Plain SCF in the two-orbital model: the small-angle assumption and its cubic correction

Statement

Two electrons share two real orthonormal orbitals, g (index 1) and u (index 2), which are respectively even and odd under a twofold spatial symmetry operation of the Hamiltonian. The one-electron integrals are hᵢⱼ, and in charge-cloud notation Jᵢⱼ = (ii|jj) and K₁₂ = (12|12). The symmetry makes h₁₂, (11|12) and (22|12) vanish. The configuration g² is then self-consistent, with orbital energies ε₁ = h₁₁ + J₁₁ and ε₂ = h₂₂ + 2J₁₂ − K₁₂. Define

Δ = ε₂ − ε₁,  w = (4J₁₂ − 2K₁₂ − J₁₁ − J₂₂)/Δ,

and suppose Δ > 0 and w < 2. Since (2 − w)Δ = (2h₂₂ + J₂₂) − (2h₁₁ + J₁₁), the second condition places u² above g² in energy.

The α electron occupies g cos θ + u sin θ, with |θ| < π/4. The β electron has the angle θ in the restricted channel (R) and −θ in the spin-polarising channel (S). A plain Roothaan step builds both Fock matrices from the current orbitals and occupies the lower eigenvector of each. Under the assumption of small θ, the new angle is θ′ = λθ, with

λ_R = (J₁₂ − 3K₁₂)/Δ,  λ_S = (J₁₂ + K₁₂)/Δ.  (1)

Without that assumption, the step in either channel is

tan 2θ′ = λ sin 2θ/(1 − w sin²θ),  (2)

and the first correction is cubic:

θ′ = λθ[1 + κθ² + O(θ⁴)],  κ = w − 2/3 − 4λ²/3.  (3)

For 0 < |λ| < 1 the correction changes the prefactor of the geometric decay and leaves its limiting ratio λ unchanged. At the Coulson–Fischer point, λ_S = 1, it makes the angle in channel S decay as 1/√n with the step number n.

Where the assumption enters

The α Fock operator is h plus the Coulomb operators of both electrons minus the exchange operator of the α electron. With c = cos θ and s = sin θ, its diagonal elements in both channels are

F₁₁ = h₁₁ + c²J₁₁ + s²(2J₁₂ − K₁₂),
F₂₂ = h₂₂ + c²(2J₁₂ − K₁₂) + s²J₂₂.

Hence F₂₂ − F₁₁ = Δ(1 − ws²), which is positive because w < 2 and s² < 1/2.

Exchange contributes −sc(J₁₂ + K₁₂) to F₁₂. The two Coulomb terms, each of the form ±2scK₁₂, add in channel R and cancel in channel S. In both cases F₁₂ = −λΔsc, with λ from (1). The β matrix has the same diagonal and the same (R) or opposite (S) off-diagonal element, so the step preserves the channel.

The lower eigenvector has |θ′| < π/4 and tan 2θ′ = −2F₁₂/(F₂₂ − F₁₁), which proves (2).

The small-angle assumption reduces (2) to θ′ = λθ through three replacements. Restoring the next order in each gives one term of κ:

• The gap F₂₂ − F₁₁ is frozen at Δ. Its dependence on θ supplies the factor 1 + wθ².
• The coupling sin 2θ is replaced by 2θ. The next term supplies 1 − 2θ²/3.
• The diagonalisation is linearised, tan 2θ′ ≈ 2θ′. The expansion arctan y = y − y³/3 + …, with y ≈ 2λθ, supplies 1 − 4λ²θ²/3.

The product of these factors proves (3).

Accumulation over many steps

For θ ≠ 0, (2) can be written

tan 2θ′/tan 2θ = λ(1 − 2 sin²θ)/(1 − w sin²θ).  (4)

The fraction multiplying λ lies strictly between 0 and 1. For |λ| ≤ 1 the magnitude of the angle therefore falls at every step and tends to zero.

Let 0 < |λ| < 1, and let dₙ = θₙ/(λⁿθ₀) − 1 be the relative deviation from the linear law after n steps. To leading order, the step starting from θₖ adds κθₖ² ≈ κλ²ᵏθ₀². The geometric sum gives

dₙ = κθ₀²(1 − λ²ⁿ)/(1 − λ²) + O(θ₀⁴).  (5)

Treat n as continuous. The linear law reaches a tolerance τ ≪ |θ₀| after n₀ = ln(|θ₀|/τ)/ln(1/|λ|) steps. By (5), the leading shift of this count is

δn = κθ₀²/[(1 − λ²) ln(1/|λ|)].  (6)

The Coulson–Fischer point

A nonzero fixed angle θ* makes the right side of (4) equal to 1, so that

cos 2θ* = (2 − w)/(2λ − w).

This has a solution with 0 < |θ*| < π/4 if and only if λ > 1. The spin-polarised solution thus branches from g² at λ_S = 1, which is the Coulson–Fischer point.

There, in channel S, the linear law leaves the angle unchanged, while (3) has κ = w − 2 < 0 and gives 1/θ′² = 1/θ² + 2(2 − w) + O(θ²). Summing over steps, for large n,

|θₙ| ≈ 1/√[2(2 − w)n].  (7)

Size in the PPP model of ethylene

Take two orthonormal carbon π orbitals a and b with equal site energies, resonance integral −t and zero differential overlap. Write (aa|aa) = (bb|bb) = U and (aa|bb) = γ. The symmetry operation is the reflection in the plane that perpendicularly bisects the C–C bond, which exchanges a and b. With the even orbital g = (a + b)/√2 and the odd orbital u = (a − b)/√2,

J₁₁ = J₂₂ = J₁₂ = (U + γ)/2,  K₁₂ = (U − γ)/2,  h₂₂ − h₁₁ = 2t.

It follows that

Δ = 2t + γ,  w = 2γ/Δ,  λ_R = (2γ − U)/Δ,  λ_S = U/Δ.

Positive t and γ satisfy both premises. The assumed model parameters t = 2.5 eV, U = 11 eV and γ = 7.5 eV give Δ = 12.5 eV and w = 1.20. For a start at θ₀ = 0.2 rad and a tolerance τ = 0.0001 rad, the model yields:

Quantity | Channel R | Channel S
λ | 0.320 | 0.880
κ | 0.397 | −0.499
d₁ from (5) | 1.59 % | −2.00 %
d₁ from (2) | 1.62 % | −1.90 %
d₁₀ from (5) | 1.77 % | −8.16 %
d₁₀ from iterating (2) | 1.81 % | −7.20 %
n₀ | 6.7 | 59.5
δn from (6) | 0.016 | −0.69

In channel R the shrinking gap outweighs the other two terms of κ, and the correction delays convergence. In channel S the larger λ makes κ negative, and the correction hastens convergence. In both channels the shift is less than one step.

The plot below shows the one-step deviation d₁ against the starting angle θ₀, from the exact step (2) and from the leading term κθ₀² of (5), at fixed t = 2.5 eV, U = 11 eV and γ = 7.5 eV. The deviation is positive in channel R and negative in channel S, and the leading term follows it closely up to about the start used in the table, θ₀ = 0.2 rad. Towards π/4 the leading term increasingly underestimates the deviation in channel R and overestimates its magnitude in channel S.

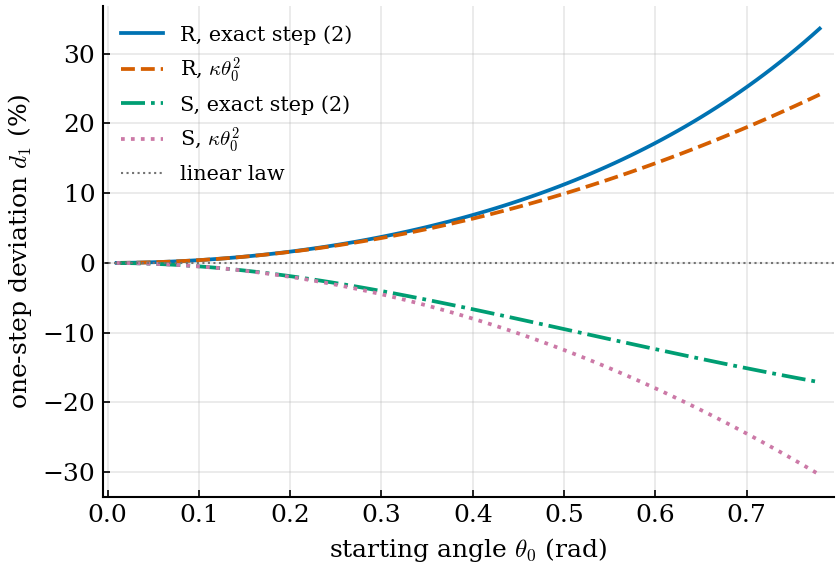

Lowering t at fixed U and γ brings the model to the Coulson–Fischer point at t = (U − γ)/2 = 1.75 eV, where channel S has κ = −2(U − γ)/U = −0.636. In that channel the cubic term sets the rate of convergence, and by (7) the same tolerance takes about U/[4(U − γ)τ²] = 7.9 × 10⁷ steps.